# The relativistic edge of the $p^{-8}$ tail

Dear Ingrid,

The $p^{-8}$ tail of a momentum density rests on the electron obeying the Schrödinger equation at the nucleus. When that assumption is dropped, the tail of the hydrogen atom acquires a correction that grows as $p^2$, and the power law itself finally changes. Here is where the assumption enters, what replaces it, and how much it matters at the momenta of your Compton profiles.

I use atomic units, so momenta are in $\hbar/a_0$ and the speed of light is $c=1/\alpha$, with $\alpha$ the fine-structure constant. The nucleus is a fixed point charge $Z$, with $Z=1$ for hydrogen. Momentum amplitudes are $\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\psi(\mathbf r)\,d^3r$. The density $\Pi(p)$ integrates to the number of electrons over all momentum space, and the Compton profile is its projection on one axis,

$$J(q)=2\pi\int_q^\infty p\,\Pi(p)\,dp .$$

## The law with the assumption in place

For one electron, write the Schrödinger equation in momentum space:

$$\left(\frac{p^2}{2}-\varepsilon\right)\phi(p)=\frac{1}{(2\pi)^{3/2}}\int e^{-i\mathbf p\cdot\mathbf r}\,\frac{Z}{r}\,\psi(r)\,d^3r .$$

The ground state is $\psi=\psi(0)e^{-Zr}$ with $\psi(0)^2=Z^3/\pi$ and $\varepsilon=-Z^2/2$. The transform of $e^{-Zr}/r$ is $4\pi/(p^2+Z^2)$ before the factor $(2\pi)^{-3/2}$. Division by the kinetic bracket gives

$$\phi(p)=\frac{8\pi Z\,\psi(0)}{(2\pi)^{3/2}(p^2+Z^2)^2},\qquad
\Pi_0(p)=\frac{8Z^5}{\pi^2(p^2+Z^2)^4}.$$

One factor $1/p^2$ in the amplitude comes from the Coulomb singularity, the other from the kinetic energy $p^2/2$. Hence

$$\Pi_0\to\frac{A}{p^8},\qquad A=\frac{8Z^2}{\pi}\rho(0)=\frac{8Z^5}{\pi^2},\qquad
J_0(q)=\frac{8Z^5}{3\pi(q^2+Z^2)^3}\to\frac{\pi A}{3q^6}.$$

In an atom with several electrons, each pair coalescence adds a singularity of its own. Near the nucleus the singular part of the wave function is $-Zr$ times its value there; near a pair coalescence it is $\tfrac12 r_{12}$ times the value there. The transform of $r$ has the tail $-8\pi/p^4$, so an ordered pair contributes $2/(\pi p^8)$ times its coalescence density. Cross terms between different coalescences carry oscillating phases and drop out of the leading tail on integration. With the intracule $I$ normalised to the number of pairs, the ordered pairs sum to $2I(0)$, and the spherically averaged density has

$$A=\frac{8Z^2}{\pi}\rho(0)+\frac4\pi I(0).$$

Hydrogen has no pair, so its second term is zero. Since $\Pi_0(0)$ is finite and nonzero, the moment $\langle p^k\rangle$ of hydrogen exists for $-3<k<5$.

## Where the assumption enters

The Dirac equation for the same nucleus couples two two-component functions, the upper one $u$ and the lower one $l$. With $E$ including the rest energy $c^2$ and $\boldsymbol\sigma$ the Pauli matrices,

$$\left(E-c^2+\frac Zr\right)u=c\,\boldsymbol\sigma\cdot\mathbf p\;l,\qquad
\left(E+c^2+\frac Zr\right)l=c\,\boldsymbol\sigma\cdot\mathbf p\;u .$$

To recover the Schrödinger equation, replace the bracket in the second equation by $2c^2$. Then

$$l=\frac{\boldsymbol\sigma\cdot\mathbf p}{2c}\,u ,$$

and the first equation becomes $(\varepsilon+Z/r)u=\tfrac12p^2u$, with $\varepsilon=E-c^2$. The assumption has been used twice:

1. The density is taken from $u$ alone, although the full density is $|u|^2+|l|^2$.
2. The term $Z/r$ is dropped against $2c^2$, although the two are equal at $r=Z\alpha^2/2$ and the cusp is a statement about $r\to0$.

The first use can be repaired at once. In momentum space $l$ is $u$ multiplied by $\boldsymbol\sigma\cdot\mathbf p/2c$, and $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, so the lower component multiplies the density by

$$1+\frac{\alpha^2p^2}{4}.$$

The second use changes $u$ itself, and for that I take the exact bound state.

You may ask whether this added density is an artefact of how one splits the spinor. The free Foldy–Wouthuysen transformation, which separates positive from negative energies of a free electron, multiplies the four-component amplitude at each $\mathbf p$ by a unitary matrix. It reshuffles the two parts and leaves their summed density unchanged. That sum is what I call $\Pi$ from here on, and $J$ remains its projection.

## The exact state

Let $\gamma=\sqrt{1-Z^2\alpha^2}$ with $Z\alpha<1$, and let $\chi$ be a constant unit spinor. The ground state has $E=\gamma c^2$ and

$$u=N r^{\gamma-1}e^{-Zr}\chi,\qquad
l=i\,b\,N r^{\gamma-1}e^{-Zr}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi,\qquad
b=\frac{1-\gamma}{Z\alpha}.$$

Insertion confirms both equations. Their radial parts require $cb(1+\gamma)=Z$ and $cbZ=(1-\gamma)c^2$, and both follow from $1-\gamma^2=Z^2\alpha^2$.

This state has no cusp. The factor $r^{\gamma-1}$ diverges at the nucleus, so the $\rho(0)$ in $A$ has no finite relativistic counterpart for a point charge. To first order in $\alpha^2$,

$$r^{\gamma-1}\simeq1-\frac{Z^2\alpha^2}{2}\ln r .$$

The logarithm is more singular than the cusp term $-Zr$. Its transform has the tail $-2\pi^2/p^3$, so it adds $\pi^2Z^2\alpha^2/p^3$ to the cusp contribution $8\pi Z/p^4$, apart from common factors. The amplitude grows by the relative amount $\pi Z\alpha^2p/8$, and the density by twice that. A term linear in $p$ therefore accompanies the quadratic one.

The complete density follows from elementary integrals. Put $x=p/Z$ and $\theta=\arctan x$. The upper component needs the transform of a spherical function, the lower one that of a function times $\hat{\mathbf r}$:

$$S=\frac{\Gamma(\gamma+1)\sin[(\gamma+1)\theta]}{x(1+x^2)^{(\gamma+1)/2}},$$

$$T=\frac{\Gamma(\gamma)\sin(\gamma\theta)}{x^2(1+x^2)^{\gamma/2}}-\frac{\Gamma(\gamma+1)\cos[(\gamma+1)\theta]}{x(1+x^2)^{(\gamma+1)/2}} .$$

Normalisation and $b^2=(1-\gamma)/(1+\gamma)$ then give

$$Z^3\,\Pi(p)=\frac{2n^2}{\pi}\left[S^2+\frac{1-\gamma}{1+\gamma}\,T^2\right],\qquad
n^2=\frac{(1+\gamma)\,2^{2\gamma+1}}{8\pi\,\Gamma(2\gamma+1)} .$$

At $\gamma=1$ this is $Z^3\Pi_0$.

## The first correction

Hold $p$ fixed and expand in $\alpha^2$, using $\gamma\simeq1-Z^2\alpha^2/2$. There are two contributions.

For the lower component, $b^2\simeq Z^2\alpha^2/4$. At $\gamma=1$ one has $S=2/(1+x^2)^2$ and $T=2x/(1+x^2)^2$, so $T^2/S^2=x^2$. The relative contribution is $Z^2\alpha^2x^2/4=\alpha^2p^2/4$, as found above.

For the upper component, the logarithmic derivative at $\gamma=1$ is

$$\frac{d\ln(nS)}{d\gamma}=-\frac14+\ln\frac{2}{\sqrt{1+x^2}}+\theta\,\frac{1-x^2}{2x}.$$

Doubling this for the density and multiplying by $-Z^2\alpha^2/2$ gives the second contribution. Together,

$$\Pi(p)=\Pi_0(p)\left[1+Z^2\alpha^2\,C(p/Z)+O(\alpha^4)\right],$$

$$C(x)=\frac{x^2}{4}+\frac14+\frac12\ln\frac{1+x^2}{4}+\frac{x^2-1}{2x}\arctan x .$$

For large $x$,

$$C(x)\simeq\frac{x^2}{4}+\frac{\pi x}{4}+\ln\frac x2-\frac14 ,$$

with the linear term that the logarithm at the nucleus predicted. The correction moves density without creating any: the integral of $\Pi_0C$ over momentum space is zero.

For your profile, the correction has to be projected as well. With $y=q/Z$,

$$J(q)=J_0(q)\left[1+Z^2\alpha^2D(y)+O(\alpha^4)\right],\qquad
D(y)=6(1+y^2)^3\int_y^\infty\frac{x\,C(x)}{(1+x^2)^4}\,dx .$$

The two leading terms of $C$ at large $x$ give

$$D(y)\simeq\frac{3y^2}{8}+\frac{3\pi y}{10}.$$

The quadratic coefficient is larger than in $\Pi$ because a profile at $q$ collects all momenta above $q$, where the correction is stronger.

## How large it is in hydrogen

There are two reasons why a hydrogen density differs from $A/p^8$. One is nonrelativistic: at finite momentum $\Pi_0p^8/A=(1+Z^2/p^2)^{-4}$, which lies below one. The other is the relativistic correction. The table gives both in per cent, for $\Pi$ at $p$ and for $J$ at $q=p$. The finite-momentum columns compare $\Pi_0$ and $J_0$ with their power laws; the relativistic columns are $100\,Z^2\alpha^2C$ and $100\,Z^2\alpha^2D$.

| $p$ or $q$ ($\hbar/a_0$) | $\Pi$: finite momentum (%) | $\Pi$: relativistic (%) | $J$: finite momentum (%) | $J$: relativistic (%) |
|---|---|---|---|---|
| 5 | −14.5 | 0.0571 | −11.1 | 0.0798 |
| 10 | −3.90 | 0.182 | −2.94 | 0.258 |
| 20 | −0.994 | 0.627 | −0.746 | 0.912 |
| 50 | −0.160 | 3.55 | −0.120 | 5.26 |

I checked the first-order formula for $\Pi$ against the full Dirac density at all four momenta. The two relativistic corrections agree to within one part in a thousand of themselves. In the last row, the term $\alpha^2p^2/4$ alone supplies 3.33 % of the density; the rest comes from the changed upper component.

The two deviations have opposite signs at large momentum, and they trade places as $p$ rises. Keeping the leading term of each,

$$\frac{\Pi\,p^8}{A}\simeq1-\frac{4Z^2}{p^2}+\frac{\alpha^2p^2}{4}.$$

They cancel at

$$p_*=2\sqrt{\frac{Z}{\alpha}},$$

where each has the relative size $Z\alpha$. For hydrogen $p_*$ is 23.4 $\hbar/a_0$, and each deviation there is 0.730 %. The full Dirac density meets the line $A/p^8$ at 22.6 $\hbar/a_0$. The difference between the two momenta comes from the terms left out of the leading estimate, the linear one among them.

The cancellation of the two deviations in $\Pi$ can be followed in the ratio $\Pi\,p^8/A$, plotted here for hydrogen ($Z=1$) with the full Dirac density and with the Schrödinger density $\Pi_0$. The Schrödinger curve approaches one from below, while the Dirac curve crosses one at 22.6 $\hbar/a_0$ and keeps rising, so it has no plateau at the power law.

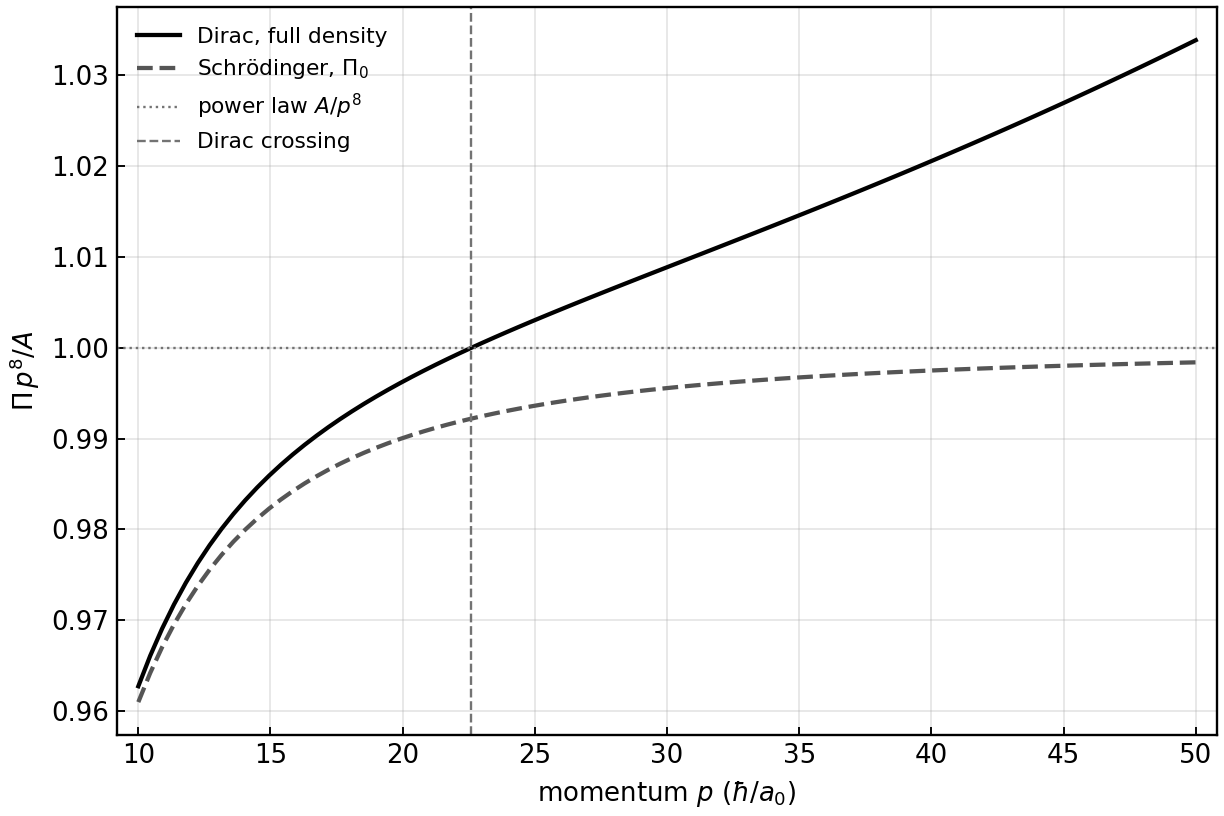

For the profile the same reasoning balances $3Z^2/q^2$ against $3\alpha^2q^2/8$. This gives

$$q_*=8^{1/4}\sqrt{\frac Z\alpha},$$

or 19.7 $\hbar/a_0$ for hydrogen, with each deviation equal to 0.774 %.

This has a practical consequence for a fit. Suppose you multiply a hydrogen profile by $q^6$ and look for a plateau at $\pi A/3$. Below $q_*$ the leading deviation pulls the curve down; above $q_*$ it pushes the curve up. Moving the fit window to ever larger $q$ therefore does not converge on $A$. A fit that divides out both $(1+Z^2/q^2)^{-3}$ and $1+Z^2\alpha^2D(q/Z)$ removes the finite-momentum factor completely and the relativistic one through order $\alpha^2$.

## What happens to the moments

The second moment shows how differently the bulk and the tail respond. Weighting the correction with $p^2$ and integrating gives

$$\langle p^2\rangle=Z^2\left[1+2Z^2\alpha^2+O(\alpha^4)\right],$$

a relative change of 0.0107 % in hydrogen. Higher moments are less forgiving. Since $C$ grows as $x^2$, the first correction to $\langle p^k\rangle$ is finite only for $k<3$, whereas $\langle p^k\rangle$ itself was finite up to $k<5$ in the Schrödinger atom.

The full density shows that this is no defect of the expansion. Let $p\to\infty$ at fixed $\alpha$, so that $\theta\to\pi/2$. Both components then fall as $p^{-\gamma-2}$, and

$$Z^3\Pi\to B\left(\frac Zp\right)^{2\gamma+4},\qquad
B=\frac{2n^2}{\pi}\,\Gamma(\gamma)^2\left[\gamma^2\cos^2\frac{\pi\gamma}{2}+(1-\gamma^2)\sin^2\frac{\pi\gamma}{2}\right].$$

For hydrogen the exponent $2\gamma+4$ falls short of 6 by 5.33 × 10⁻⁵. The moments exist for $-3<k<2\gamma+1$. Because $\gamma<1$, both $\langle p^3\rangle$ and $\langle p^4\rangle$ diverge in the Dirac atom with a point nucleus, although the Schrödinger atom has $\langle p^4\rangle=5Z^4$.

The limits $\alpha\to0$ and $p\to\infty$ thus do not commute. Taking $\alpha\to0$ first gives $A/p^8$; taking $p\to\infty$ first gives the slower power. The cusp law describes the range $Z\ll p\ll2/\alpha$, whose upper end is 274 $\hbar/a_0$. Within that range, $p_*$ is the momentum at which the larger of the two leading deviations is smallest.

With best wishes,

Johannes